\subsection*{Question}

I have a single-channel electron wire with a random potential, and I describe the loss of electrons from the channel by an imaginary optical potential $-iW$ with $W>0$. A long wire then returns less than the full incident current, and the returned fraction $R=|r|^2$ varies from one disorder realisation to the next. How do I get the full probability density of $R$ for a semi-infinite wire from the Schr\"odinger equation? I would also like to see where the factor 2 in the parameter $a=2l/l_a$ comes from, and what $l$ and $l_a$ mean in it.

\subsection*{Answer}

The density is
\begin{equation}
P(R)=\frac{a}{(1-R)^2}\exp\left(-\frac{aR}{1-R}\right),\qquad 0\le R<1,\qquad a=\frac{2l}{l_a}.
\end{equation}
Here $l$ is the backscattering mean free path and $l_a$ is the length over which the intensity of a wave travelling one way falls by a factor $e$. The plan is to find how $r$ changes when the wire is lengthened, average over the fast phase of $r$, and solve the resulting diffusion problem for $R$.

\textbf{1. Premises and conventions.} The disordered wire occupies $0<x<L$, with clean leads on both sides. At energy $E=\hbar^2k^2/2m$,
\begin{equation}
\psi''+\left[k^2-U(x)\right]\psi=0,\qquad U=u-iw,\qquad u=\frac{2mV}{\hbar^2},\quad w=\frac{2mW}{\hbar^2}.
\end{equation}
The real potential $V$ has zero mean and is Gaussian white noise,
\begin{equation}
\langle V(x)V(x')\rangle=D\,\delta(x-x'),\qquad \langle u(x)u(x')\rangle=g\,\delta(x-x'),\qquad g=\frac{4m^2D}{\hbar^4}.
\end{equation}
It is understood as the limit of smooth potentials with vanishing correlation length, so stochastic equations carry the Stratonovich meaning and the ordinary chain rule holds. The loss $W$ is constant along the wire. Scattering and absorption are weak: $kl\to\infty$ and $kl_a\to\infty$ at fixed $l/l_a$ and fixed $L/l$. The limit $L/l\to\infty$ is taken afterwards.

To identify $l_a$, switch off $u$. A travelling wave then has wave number $q=\sqrt{k^2+iw}\simeq k+iw/2k$ to first order in $w/k^2$. Its intensity decays at the rate $2\,\mathrm{Im}\,q$ per unit length, hence
\begin{equation}
\frac1{l_a}=\frac wk=\frac{2W}{\hbar v},\qquad v=\frac{\hbar k}{m}.
\end{equation}

\textbf{2. Lengthening the wire.} Let the wave come in from the right:
\begin{equation}
\psi=e^{-ik(x-L)}+r\,e^{ik(x-L)}\quad(x>L),\qquad \psi\propto e^{-ikx}\quad(x<0).
\end{equation}
Up to a constant factor, the solution inside the wire is fixed by its values at $x=0$, so it does not depend on where the wire ends. Normalise it to $\psi=e^{-ikx}$ on the left. Then $\mathrm{Im}(\psi^*\psi')=-k$ at $x=0$, and
\begin{equation}
\frac{d}{dx}\,\mathrm{Im}(\psi^*\psi')=\mathrm{Im}(U)\,|\psi|^2=-w|\psi|^2\le0 .
\end{equation}
Thus $\mathrm{Im}(\psi^*\psi')\le-k$ throughout. It follows that $\psi$ has no zero and that $z=\psi'/\psi$ is finite, with $\mathrm{Im}\,z<0$. The Schr\"odinger equation gives
\begin{equation}
\frac{dz}{dL}=-z^2-k^2+U(L).
\end{equation}
Matching at $x=L$ gives
\begin{equation}
z=ik\,\frac{r-1}{r+1},\qquad r=\frac{ik+z}{ik-z}.
\end{equation}
Since $|ik+z|^2-|ik-z|^2=4k\,\mathrm{Im}\,z<0$, we have $R<1$. Now insert $dz/dr=2ik/(1+r)^2$ and multiply by $(1+r)^2$:
\begin{equation}
2ik\,\frac{dr}{dL}=k^2(1-r)^2-k^2(1+r)^2+U(1+r)^2=-4k^2r+U(1+r)^2 .
\end{equation}
Division by $2ik$ yields the invariant embedding equation
\begin{equation}
\frac{dr}{dL}=2ikr-\frac{i}{2k}\,U(L)\,(1+r)^2,\qquad r(0)=0 .
\end{equation}
With $U=u-iw$ the last term splits into $-iu(1+r)^2/2k$ and $-w(1+r)^2/2k$.

\textbf{3. Modulus and phase.} Write $r=\sqrt R\,e^{i\theta}$. Then $dR/dL=2\,\mathrm{Re}(r^*\,dr/dL)$ and $d\theta/dL=\mathrm{Im}(r^{-1}dr/dL)$. Using $r^*(1+r)^2=r^*+2R+Rr$,
\begin{equation}
\frac{dR}{dL}=u\,B_R-\frac wk\left[2R+(1+R)\sqrt R\cos\theta\right],\qquad
B_R=-\frac{(1-R)\sqrt R\,\sin\theta}{k}.
\end{equation}
The phase has the free rotation $2k$, a term from $w$, and a noise term $uB_\theta$ with
\begin{equation}
B_\theta=-\frac1k\left[1+\frac{(1+R)\cos\theta}{2\sqrt R}\right].
\end{equation}
The term from $w$ in the phase does not act on functions of $R$ alone, so it is not needed below.

\textbf{4. Averaging over the fast phase.} For a smooth function $f(R)$, Stratonovich noise of strength $g$ contributes
\begin{equation}
\frac g2\left(B_R\partial_R+B_\theta\partial_\theta\right)^2f
=\frac g2\left[B_R\,\partial_R(B_Rf')+B_\theta(\partial_\theta B_R)f'\right]
\end{equation}
to the rate of change of $\langle f\rangle$ with $L$.

Go to the rotating amplitude $\rho=re^{-2ikL}$. It has the same modulus as $r$, and the free rotation has dropped out of its equation. What remains are coefficients that are periodic in $L$ with period $\pi/k$. In the limit stated in step 1, infinitely many periods fit into one length $l$. The averaging theorem for stochastic equations then replaces the generator by its mean over a period at fixed $\rho$. Because $\theta=2kL+\arg\rho$, this is the mean over $\theta$, and no assumption about the distribution of $\arg\rho$ is required.

Denote this mean by an overline and set $h=(1-R)\sqrt R$. The two noise terms give
\begin{equation}
\overline{B_R\,\partial_R(B_Rf')}=\frac{1}{2k^2}\left[h^2f''+hh'f'\right],\qquad
\overline{B_\theta\,\partial_\theta B_R}=\frac{1-R^2}{4k^2}.
\end{equation}
Here $hh'=\frac12(1-R)(1-3R)$. The coefficient of $f'$ inside the common factor $1/2k^2$ is therefore
\begin{equation}
\tfrac12(1-R)(1-3R)+\tfrac12(1-R)(1+R)=(1-R)^2 .
\end{equation}
The averaged noise contribution becomes
\begin{equation}
\frac{g}{4k^2}\,(1-R)^2\left(Rf''+f'\right)=\frac1l\,(1-R)^2\,(Rf')',\qquad
\frac1l=\frac{g}{4k^2}=\frac{D}{(\hbar v)^2}.
\end{equation}
For $f=R$ at $R=0$ this equals $1/l$. So $l$ is the inverse of the reflection probability per unit length of a short piece of wire, which is the backscattering mean free path.

In the absorption term the cosine averages to zero and leaves $-2wR/k=-2R/l_a$. This is the origin of the factor 2: a reflected wave crosses each added slice twice, once going in and once coming out.

With $t=L/l$ the two contributions combine into
\begin{equation}
\frac{d\langle f\rangle}{dt}=\langle Gf\rangle,\qquad
Gf=(1-R)^2(Rf')'-aRf',\qquad a=\frac{2l}{l_a}.
\end{equation}
The right-hand side contains $R$ alone, so $R$ is itself a Markov diffusion.

\textbf{5. A better variable.} Let $s=R/(1-R)$, which runs from 0 to $\infty$. Then
\begin{equation}
(1-R)^2\frac{d}{dR}=\frac{d}{ds},\qquad R\frac{d}{dR}=s(1+s)\frac{d}{ds},
\end{equation}
and the generator takes the form
\begin{equation}
Gf=\frac{d}{ds}\left[s(1+s)\frac{df}{ds}\right]-as(1+s)\frac{df}{ds}
=e^{as}\frac{d}{ds}\left[s(1+s)e^{-as}\frac{df}{ds}\right].
\end{equation}
No probability escapes to $s=\infty$, because $Gs=1+(2-a)s-as^2$ is bounded above for $a>0$.

\textbf{6. The stationary law.} Take the normalised density $p_0(s)=ae^{-as}$. For smooth $f$ and $h$ of at most polynomial growth, integration by parts gives
\begin{equation}
\int_0^\infty p_0\,h\,Gf\,ds=-\int_0^\infty p_0\,s(1+s)\,h'f'\,ds .
\end{equation}
The boundary terms vanish through the factor $s$ at one end and the exponential at the other. Setting $h=1$ shows that $\langle Gf\rangle=0$ under $p_0$, so $p_0$ is stationary. The symmetry in $f$ and $h$ is detailed balance.

It remains to show that the wire reaches this law. Let $p(s,t)$ be the density at length $L=lt$ and $\chi=p/p_0$. Detailed balance gives $\partial_t\chi=G\chi$. Define $F=\int p_0(\chi-1)^2ds$. Then
\begin{equation}
\frac{dF}{dt}=-2\int_0^\infty p_0\,s(1+s)\,(\partial_s\chi)^2ds\le-2\int_0^\infty p_0\,s\,(\partial_s\chi)^2ds .
\end{equation}
The last integral belongs to the Laguerre operator, since
\begin{equation}
\frac1{p_0}\frac{d}{ds}\left[s\,p_0\frac{d}{ds}L_n(as)\right]=-na\,L_n(as).
\end{equation}
The polynomials $L_n(as)$ are a complete orthonormal set for the weight $p_0$. Expanding $\chi=1+\sum_{n\ge1}c_nL_n(as)$ turns the integral into $\sum_n na\,c_n^2\ge a\sum_n c_n^2=aF$. Hence $dF/dt\le-2aF$. By the Cauchy--Schwarz inequality,
\begin{equation}
\int_0^\infty|p-p_0|\,ds\le\sqrt{F(L)}\le\sqrt{F(L_0)}\;e^{-2(L-L_0)/l_a},\qquad L>L_0>0 .
\end{equation}

The bound needs a finite $F(L_0)$, although the wire starts from the point $s=0$. Let $p_t(s\to s')$ be the transition density. Detailed balance and composition of two equal lengths give
\begin{equation}
1+F=\int_0^\infty\frac{p_t(0\to s)^2}{p_0(s)}\,ds=\frac{p_{2t}(0\to0)}{p_0(0)} .
\end{equation}
Near $s=0$ the leading part of $G$ is $\frac{d}{ds}s\frac{d}{ds}$. This is one quarter of the Laplacian in a plane whose squared radius is $s$. The motion there is a nondegenerate planar diffusion with smooth coefficients, so its density at the origin is finite for $t>0$. The convergence is thereby established.

Finally, $ds=dR/(1-R)^2$ converts $p_0(s)\,ds$ into
\begin{equation}
P(R)=\frac{a}{(1-R)^2}\exp\left(-\frac{aR}{1-R}\right).
\end{equation}
In words, $R/(1-R)$ is exponentially distributed with mean $1/a=l_a/2l$.

\textbf{7. What to read off.} The probability of exceeding a given reflection and the median follow from the exponential law:
\begin{equation}
\mathrm{Prob}(R>R_c)=\exp\left(-\frac{aR_c}{1-R_c}\right),\qquad R_{\rm med}=\frac{\ln2}{a+\ln2}.
\end{equation}
For the mean, use $1-R=1/(1+s)$ and substitute $y=a(1+s)$:
\begin{equation}
\langle R\rangle=1-\int_0^\infty\frac{ae^{-as}}{1+s}\,ds=1-a\,e^aE_1(a),\qquad E_1(a)=\int_a^\infty\frac{e^{-y}}{y}\,dy .
\end{equation}
The maximum of $P(R)$ follows from $P=a(1+s)^2e^{-as}$, whose logarithmic derivative is $2/(1+s)-a$. For $a<2$ it vanishes at
\begin{equation}
R_{\rm peak}=1-\frac a2=1-\frac{l}{l_a},
\end{equation}
and for $a\ge2$ the density is largest at $R=0$.

\textbf{8. Numbers for a model wire.} All parameters here are assumed: an effective mass of 0.07 free-electron masses, a kinetic energy $E$ of 20 meV, a disorder strength $D$ of 40 meV$^2$\,nm and an optical potential $W$ of 0.02 meV.

The wave number is 0.192 nm$^{-1}$ and $\hbar v$ is 209 meV\,nm. From these,
\begin{itemize}
\item the backscattering mean free path $l=(\hbar v)^2/D$ is 1090 nm;
\item the absorption length $l_a=\hbar v/2W$ is 5220 nm;
\item the parameter $a=2l/l_a$ is 0.417.
\end{itemize}
The weak-scattering law is applied with $kl$ equal to 209 and $kl_a$ equal to 1000. For the semi-infinite wire it gives
\begin{itemize}
\item a mean reflection of 0.573;
\item a median of 0.624;
\item a most probable value of 0.791;
\item a probability of 0.0234 that $R$ exceeds 0.9.
\end{itemize}
The bound on the distance from the limiting law shrinks by a factor $e$ for every 2610 nm of added wire. In this model wire the mean lies below the median, and the median lies below the most probable value, so the mean alone would understate the reflection of more than half of the realisations.

The optical potential $W$ differs from curve to curve in this plot of $P(R)$ for the semi-infinite wire, while the effective mass of 0.07 free-electron masses, the kinetic energy of 20 meV and the disorder strength of 40 meV$^2$\,nm are held fixed. With the weakest loss most realisations return more than half of the current; as $W$ grows, the maximum moves to smaller $R$, and for the strongest loss shown it lies at $R=0$.

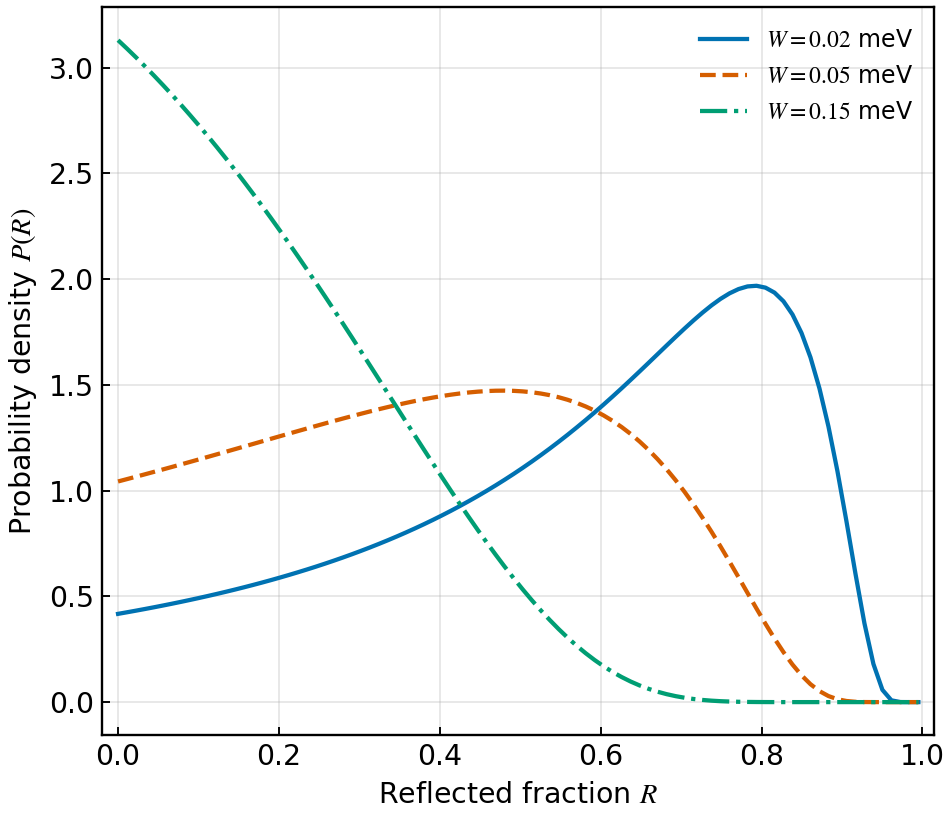

